# Time propagation of the Bethe–Salpeter spectrum: limits and scaling

## 1. The spectrum as a time integral

Take the Bethe–Salpeter equation in the Tamm–Dancoff approximation, with static screening and zero momentum transfer. It is then the eigenvalue problem of a Hermitian $N\times N$ matrix $H$ in a basis of electron–hole pairs. Let the eigenvalues $E_\lambda$ run from $E_{\min}>0$ to $E_{\max}$, and let the vector $|P\rangle$ hold the dipole matrix elements of the pairs along the field. The field varies as $e^{-i\omega t}$, and $z=\hbar\omega+i\eta$ with a broadening $\eta>0$.

The resonant polarisability is $\langle P|(H-z)^{-1}|P\rangle=\langle P|P\rangle\,g(z)$. With the unit vector $|p\rangle=|P\rangle/\sqrt{\langle P|P\rangle}$,

$$g(z)=\sum_\lambda\frac{f_\lambda}{E_\lambda-z},\qquad f_\lambda=|\langle\lambda|p\rangle|^2,\qquad \sum_\lambda f_\lambda=1. \tag{1}$$

Thus $\mathrm{Im}\,g$ is a sum of Lorentzians of half width $\eta$.

> **Predict.** Each denominator can be written as an integral of $e^{i(z-E)t/\hbar}$ over $t>0$. Is the prefactor $i/\hbar$ or $-i/\hbar$?

The integrand decays because $\eta>0$, and the integral equals $i\hbar/(z-E)$. Multiplication by $i/\hbar$ gives $1/(E-z)$. Since (1) depends on differences of energies, we may also choose a real origin $E_0$ and propagate with $K=H-E_0$:

$$g(z)=\frac{i}{\hbar}\int_0^\infty dt\;e^{i(z-E_0)t/\hbar}\,C(t),\qquad C(t)=\langle p|e^{-iKt/\hbar}|p\rangle. \tag{2}$$

One solution of $i\hbar\,\dot\psi=K\psi$ with $\psi(0)=p$ therefore gives the spectrum at all frequencies, without any eigenvector.

## 2. Dimensional analysis and the model slab

A calculation adds a time step $\Delta t$ and a run length $T$. Write $\varepsilon=E_\lambda-E_0$ for an eigenvalue of $K$, and $\Lambda=\max|\varepsilon|$. Let $\sigma$ be the standard deviation of the energies under the weights $f_\lambda$, and $\delta$ a level spacing.

> **Predict.** All energies are doubled and all times halved. What happens to the number of steps?

Every phase and damping exponent in (2) is an energy times a time over $\hbar$, so none of them changes. The function $g$, an inverse energy, is halved, and the number of steps $M=T/\Delta t$ stays the same. The regimes are therefore set by dimensionless groups:

| Group | Meaning |
|---|---|
| $x=\varepsilon\Delta t/\hbar$ | phase of one level per step |
| $q=\Lambda\Delta t/\hbar$ | largest magnitude of that phase |
| $s=\eta T/\hbar$ | run length in damping times |
| $\eta/\sigma$ | broadening against the spread of the spectrum |
| $a=2\pi\eta/\delta$ | broadening against the level spacing |

In these terms

$$M=\frac{s}{q}\,\frac{\Lambda}{\eta}. \tag{3}$$

We represent the hydrogen-terminated Si(111) slab by a model, and the numerical results below belong to that model. Two compiled values of bulk silicon fix its energy scale: the fundamental gap of 1.12 eV (300 K; Wing 2021) and the direct gap $E_d$ = 3.35 eV (Tiago 2004). We place a test level at $E_d$. To the fundamental gap we add an assumed 0.2 eV for confinement and electron–hole attraction together, which gives $E_{\min}$ = 1.32 eV. We further assume $E_{\max}$ = 25 eV, $\eta$ = 0.1 eV and $q$ = 0.9.

## 3. Short and long runs

Cut the integral (2) off at $T$. For a single level at energy $E$, with detuning $d=\hbar\omega-E$, the result is

$$g_T=\frac{1-e^{-s}e^{idT/\hbar}}{-d-i\eta}. \tag{4}$$

> **Predict.** At fixed $T$, does the peak height grow as $1/\eta$ when $\eta\to0$?

It saturates. At $d=0$,

$$\mathrm{Im}\,g_T=\frac{1-e^{-s}}{\eta}.$$

**Short runs, $s\ll1$.** The height is $(T/\hbar)(1-s/2+\dots)$. At $\eta=0$ the line shape is $\sin(dT/\hbar)/d$, with first zeros at $|d|=\pi\hbar/T$ and negative side lobes beyond them. The run length sets the resolution.

**Long runs, $s\gg1$.** The Lorentzian of height $1/\eta$ is recovered. By (4), each level has a relative error of modulus $e^{-s}$, whose phase oscillates in $d$ with period $2\pi\hbar/T$. Summing over levels gives $|g-g_T|\le e^{-s}/\eta$.

The two asymptotic heights $T/\hbar$ and $1/\eta$ cross at $s=1$. To hold the error below a fraction $\tau$ of $1/\eta$, take

$$T=\frac{\hbar}{\eta}\ln\frac1\tau. \tag{5}$$

For the slab the crossover time is $\hbar/\eta$ = 6.58 fs. An assumed tolerance $\tau$ = 0.001 requires $s$ = 6.91 and $T$ = 45.5 fs.

## 4. Small and large time steps

Replace $\dot\psi$ by a centred difference at the times $t_n=n\Delta t$. This gives the leapfrog scheme

$$\psi_{n+1}=\psi_{n-1}-\frac{2i\Delta t}{\hbar}K\psi_n, \tag{6}$$

with one matrix–vector product per step. It needs two starting vectors, and we choose $\psi_0=p$ and $\psi_1=(1-iK\Delta t/\hbar)p$. Call the scheme stable if the $\psi_n$ stay bounded for arbitrary starting vectors.

In the eigenbasis of $K$, each component of $\psi_n$ is its initial value times a factor $c_n$ that obeys

$$c_{n+1}=c_{n-1}-2ix\,c_n,\qquad c_0=1,\qquad c_1=1-ix. \tag{7}$$

The trial solution $c_n=r^n$ gives $r^2+2ixr-1=0$, so

$$r_\pm=-ix\pm\sqrt{1-x^2}.$$

> **Predict.** The product of the roots is $-1$. Can both lie inside the unit circle? Which level of the slab limits the step?

They cannot: if one root is inside, the other is outside. Stability needs both on the circle, and there are three cases.

**Below threshold, $|x|<1$.** Put $x=\sin\theta$ with $|\theta|<\pi/2$. The roots are $e^{-i\theta}$ and $-e^{i\theta}$. The starting values require $A+B=1$ and $A-B=\sec\theta$ for their amplitudes, so

$$c_n=A\,e^{-in\theta}+B\,(-1)^ne^{in\theta},\qquad A=\frac{1+\sec\theta}{2},\quad B=\frac{1-\sec\theta}{2}. \tag{8}$$

Hence $|c_n|\le|A|+|B|=\sec\theta$. For small $x$ this bound is $1+x^2/2+\dots$. For $|x|=1-\gamma$ with small $\gamma>0$ it is $(2\gamma)^{-1/2}(1+\gamma/4+\dots)$. At the assumed $q$ the largest bound is 2.29.

**At threshold, $x=1$.** The roots merge at $-i$, and $c_n=(1+in)(-i)^n$ grows linearly. The case $x=-1$ is the complex conjugate.

**Above threshold, $|x|>1$.** The larger root has modulus

$$|x|+\sqrt{x^2-1}=e^{\operatorname{arcosh}|x|}.$$

For large $|x|$ this is $2|x|-1/(2|x|)+\dots$. For $|x|=1+\gamma$ the exponent is $\sqrt{2\gamma}$ to leading order, so the growth over $n$ steps reaches a factor $e$ at $\gamma\approx1/(2n^2)$.

The scheme is therefore stable if and only if every level has $|x|<1$:

$$\Delta t<\frac{\hbar}{\Lambda}. \tag{9}$$

For $E_0=0$ this reads $\Delta t<\hbar/E_{\max}$, which is 0.0263 fs for the slab. The top of the pair spectrum limits the step, whatever frequency is of interest.

Suppose the step exceeds this limit by an assumed fraction $\gamma$ = 0.01. The growing solution is then multiplied by 1.15 at each step. An assumed rounding error of 10⁻¹⁶ in that solution reaches unity after about 261 steps, well short of the 1710 steps needed to reach $T$.

## 5. Where the levels appear

The true factor after $n$ steps is $e^{-inx}$. The first term of (8) oscillates as $e^{-in\theta}$ instead, at a frequency $w=\theta/\Delta t$ that satisfies

$$\sin(w\Delta t)=\frac{\varepsilon\Delta t}{\hbar}. \tag{10}$$

> **Predict.** Does a level move towards the origin $E_0$ or away from it? With which power of $\Delta t$?

Since $|\arcsin x|\ge|x|$, it moves away. The arcsine is odd, so the relative shift is even in the step:

$$\hbar w=\frac{\hbar}{\Delta t}\arcsin x=\varepsilon+\frac{\varepsilon^3\Delta t^2}{6\hbar^2}+\frac{3\,\varepsilon^5\Delta t^4}{40\,\hbar^4}+\dots \tag{11}$$

At the opposite end, $x=1-\gamma$, we have $\theta=\pi/2-\sqrt{2\gamma}+\dots$. A level at the stability limit thus appears at $\pi/2$ times its true distance from the origin.

**Crossover between stability and accuracy.** Require the leading shift in (11) to stay below $\eta$. This gives

$$\Delta t<\Delta t_\eta=\hbar\sqrt{\frac{6\eta}{|\varepsilon|^3}}. \tag{12}$$

At this step $x^2=6\eta/|\varepsilon|$, so the premise of small $x$ is $6\eta\ll|\varepsilon|$. Equating $\Delta t_\eta$ to the chosen step $q\hbar/\Lambda$ defines

$$\varepsilon_*=\left(\frac{6\eta\Lambda^2}{q^2}\right)^{1/3}. \tag{13}$$

For levels closer to the origin than $\varepsilon_*$, stability is the stricter demand. For those farther away, accuracy is. With $E_0=0$ the slab has $\varepsilon_*$ = 7.74 eV, against 7.65 eV from the full arcsine. The test level lies below both values.

> **Predict.** Moving $E_0$ to the middle of the spectrum minimises $\Lambda$ and so allows the longest step. Does it also improve the position of the test level?

Here $\Lambda=\max(E_{\max}-E_0,\,E_0-E_{\min})$. The table compares three origins at the same $q$ and $T$, with $M$ from (3) rounded up.

| Origin $E_0$ | $\Lambda$ (eV) | $\Delta t$ (fs) | $M$ | Leading shift (meV) | Full shift (meV) |
|---|---|---|---|---|---|
| zero | 25 | 0.0237 | 1919 | 8.12 | 8.17 |
| midpoint | 11.8 | 0.0500 | 909 | -909 | -1261 |
| $E_d$ | 21.6 | 0.0274 | 1662 | 0 | 0 |

With the origin at zero, the shift is less than a tenth of $\eta$. The midpoint, $E_0$ = 13.2 eV, saves more than half the steps, but it puts the test level at $x$ = −0.746. The level then moves down by more than ten times $\eta$. With the origin at $E_d$, the test level has $x=0$ and stays in place.

## 6. Undoing the time-step error

Form the spectrum from $C_n=\langle p|\psi_n\rangle$ by the trapezoidal rule:

$$G(\phi)=\frac{i\Delta t}{\hbar}\left[\frac{C_0}{2}+\sum_{n=1}^\infty C_ne^{in\phi}\right],\qquad \phi=\frac{(z-E_0)\Delta t}{\hbar}. \tag{14}$$

For $q<1$ the $C_n$ are bounded, so the sum converges whenever $\mathrm{Im}\,\phi>0$.

> **Predict.** Equation (10) maps true energies to apparent ones one to one. Has a large but stable step lost any information about $g$?

It has lost none, as summing the series shows. For one level define $S=\sum_{n\ge0}c_nu^n$ with $u=e^{i\phi}$. Multiply (7) by $u^{n+1}$ and sum over $n\ge1$:

$$S-1-(1-ix)u=u^2S-2ixu\,(S-1).$$

Solving for $S$ gives

$$S-\frac12=\frac{(1+u)^2}{2(1+2ixu-u^2)}.$$

Divide numerator and denominator by $u$, and use $(1+u)^2/u=4\cos^2(\phi/2)$ and $u^{-1}-u=-2i\sin\phi$. Then

$$i\left(S-\frac12\right)=\frac{\cos^2(\phi/2)}{x-\sin\phi}.$$

Weighting the levels with $f_\lambda$ yields

$$G(\phi)=\cos^2\frac\phi2\;\;g\!\left(E_0+\frac{\hbar}{\Delta t}\sin\phi\right). \tag{15}$$

As $\Delta t\to0$ at fixed $z$, the prefactor tends to one and the argument tends to $z$, both with errors of order $\Delta t^2$.

At finite step, each level gives two poles per period $2\pi$ of $\phi$. The physical pole lies at $\phi=\theta$ and has weight $A=1+x^2/4+\dots$. A spurious pole lies at $\phi=\pi-\theta$ and has the negative weight $B=-x^2/4+\dots$. Because $|\theta|<\pi/2$, the spurious poles stay outside the window $|\mathrm{Re}\,\phi|<\pi/2$ that holds all the physical ones. For the test level with $E_0=0$, the spurious line appears at $\pi\hbar/\Delta t-\hbar w$ = 83.9 eV with weight −0.00368.

Now read (15) backwards. For a desired $z$, evaluate the series (14) at a different angle $\tilde\phi$, taken on the principal branch:

$$g(z)=\frac{G(\tilde\phi)}{\cos^2(\tilde\phi/2)},\qquad \tilde\phi=\arcsin\frac{(z-E_0)\Delta t}{\hbar}. \tag{16}$$

For the infinite sum with the starting vectors of (7), this recovers $g$ at any stable step.

> **Predict.** Does the new angle demand a longer run?

Write $\kappa=\mathrm{Im}\,\tilde\phi$ for the damping per step. The imaginary part of $\sin\tilde\phi$ gives

$$\cos(\mathrm{Re}\,\tilde\phi)\,\sinh\kappa=\frac{\eta\Delta t}{\hbar},$$

and the cosine lies between zero and one. Hence $\kappa\ge\operatorname{arsinh}(\eta\Delta t/\hbar)$, which equals the original damping $\eta\Delta t/\hbar$ to leading order. With $|C_n|\le(1-q^2)^{-1/2}$, the terms beyond $n=M$ contribute to $G$ at most

$$\frac{\Delta t}{\hbar}\,\frac{e^{-M\kappa}}{(e^\kappa-1)\sqrt{1-q^2}}.$$

For $\eta\Delta t/\hbar\ll1$ this is at most $e^{-s}/(\eta\sqrt{1-q^2})$ to leading order. The exponential decay of Section 3 is retained, with a prefactor that grows as $q\to1$.

As a check, put all the weight on the test level and evaluate $\eta\,\mathrm{Im}\,g$ at $\hbar\omega=E_d$, where (1) gives 1. With the midpoint origin and 909 steps, the plain sum (14) gives 0.0077, because the line has moved away. The same $C_n$ inserted in (16) give 0.99997.

Compared with the exact Lorentzian of the test level at 3.35 eV, the line from the plain sum lies too low, at 2.09 eV, and is too tall by the weight $A$ = 1.25. The plot shows both, together with the inversion (16), for the midpoint origin, $q$ = 0.9, $\eta$ = 0.1 eV and 909 steps. The inversion restores both position and height, and its curve lies on the exact one.

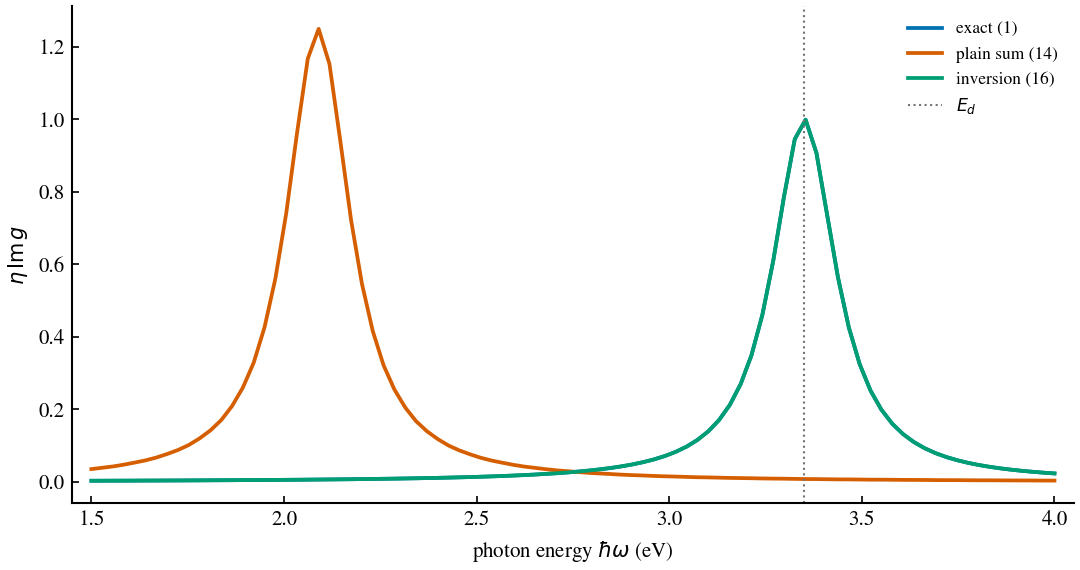

## 7. Broadening and slab thickness

**Small broadening.** At a nondegenerate level, with $\eta$ much smaller than the distance to its neighbours, expansion of (1) gives

$$\mathrm{Im}\,g(E_\lambda+i\eta)=\frac{f_\lambda}{\eta}+\eta\sum_{\nu\ne\lambda}\frac{f_\nu}{(E_\nu-E_\lambda)^2}+O(\eta^3).$$

**Large broadening.** Let $\bar E=\sum_\lambda f_\lambda E_\lambda$, and let $\eta$ exceed every $|E_\lambda-\bar E|$. Expand (1) in powers of $E_\lambda-\bar E$. The first-order term averages to zero, which leaves $g=(\bar E-z)^{-1}+\sigma^2(\bar E-z)^{-3}+\dots$ and

$$\mathrm{Im}\,g(\bar E+i\eta)=\frac1\eta\left(1-\frac{\sigma^2}{\eta^2}+\dots\right).$$

The spectrum tends to a single line, with a correction governed by $\eta/\sigma$. Between these limits lies the crossover at which neighbouring lines merge, and the thickness of the slab controls it.

Model the slab as an infinite well of width $L$ for both carriers. Keep one in-plane wave vector and drop the electron–hole interaction. Take the dipole element proportional to the overlap of the envelopes, so that bright pairs share a subband index $j$ and have equal strength. With reduced mass $\mu$, their energies are

$$E_j=E_d+\frac{\pi^2\hbar^2j^2}{2\mu L^2}.$$

At an excess energy $W=E_j-E_d$ the spacing is

$$\delta=\frac{dE_j}{dj}=\frac{\pi\hbar v}{L},\qquad v=\sqrt{\frac{2W}{\mu}}.$$

As a further premise, replace this ladder by an infinite uniform one of spacing $\delta$, with unit weight per level.

> **Predict.** As the slab thickens, does the subband structure fade as a power of $L$ or exponentially?

Measure the detuning $d$ from one of the levels. Poisson summation gives

$$\sum_j\frac{\eta}{(d-j\delta)^2+\eta^2}=\frac\pi\delta\left[1+2\sum_{m=1}^\infty e^{-ma}\cos\frac{2\pi md}{\delta}\right]=\frac\pi\delta\,\frac{\sinh a}{\cosh a-\cos(2\pi d/\delta)}. \tag{17}$$

Define the contrast $V$ as the difference of the maximum and minimum divided by their sum. Then

$$V=\frac1{\cosh a},\qquad a=\frac{L}{L_*},\qquad L_*=\frac{\hbar v}{2\eta}. \tag{18}$$

A thin slab, $L\ll L_*$, has resolved lines with $V=1-a^2/2+\dots$. In a thick slab the structure fades exponentially, as $V=2e^{-a}(1-e^{-2a}+\dots)$.

The time signal explains the exponent. The phases of the uniform ladder realign at multiples of $t_r=2\pi\hbar/\delta=2L/v$, the time of a round trip across the slab at speed $v$. The $m$th term of (17) is the $m$th return, damped by $e^{-m\eta t_r/\hbar}=e^{-ma}$. A run that stops before $t_r$ contains no return. By (5), this happens for

$$L>L_T=\frac{vT}{2}=L_*\ln\frac1\tau.$$

Assume $\mu$ = 0.5 electron masses and $W$ = 1 eV. Then $L_*$ = 2.76 nm and $L_T$ = 19.1 nm. Two assumed thicknesses give:

| $L$ (nm) | $\delta$ (eV) | $t_r$ (fs) | $a$ | $V$ |
|---|---|---|---|---|
| 4 | 0.434 | 9.54 | 1.45 | 0.445 |
| 16 | 0.108 | 38.2 | 5.80 | 0.00608 |

## 8. How the cost scales

Combining (5) with the step $q\hbar/\Lambda$, or with the step (12), gives two step counts:

$$M_{\rm stab}=\frac{\Lambda}{q\eta}\ln\frac1\tau,\qquad M_{\rm acc}=\frac{1}{\sqrt6}\left(\frac{|\varepsilon|}{\eta}\right)^{3/2}\ln\frac1\tau. \tag{19}$$

The plain sum (14) needs the larger of the two. They are equal at $\eta_*=q^2|\varepsilon|^3/(6\Lambda^2)$, which is 8.12 meV for the test level with $E_0=0$. Above $\eta_*$ the count scales as $\eta^{-1}$, and below it as $\eta^{-3/2}$. The inversion (16) removes the shift, so with it the $\eta^{-1}$ law continues below $\eta_*$.

With $N_k$ in-plane wave vectors, $N_v$ valence bands and $N_c$ conduction bands, the dimension is $N=N_kN_vN_c$. Hold $N_k$ and $\Lambda$ fixed, and take both band counts proportional to $L$. Count $N^2$ multiplications for a dense matrix–vector product, and take $N^3$ as the cost model for diagonalisation. Leave the construction of $H$ out of both counts. Propagation then costs $MN^2$, and the two methods cross at $N=M$.

For the thinner slab assume $N_k$ = 400 and $N_v=N_c$ = 50. Then $N$ = 1.00 × 10⁶, and with $E_0=0$ the cost ratio of propagation to diagonalisation is $M/N$ = 0.0019.

> **Predict.** The thickness is doubled and the broadening halved. By what factor does each cost rise?

Since $N\propto L^2$, a matrix–vector product costs $2^4$ times as much. Propagation rises by $2^5$ when stability sets the step, and by $2^{11/2}$ when the level shift sets it. Diagonalisation does not depend on $\eta$ and rises by $2^6$.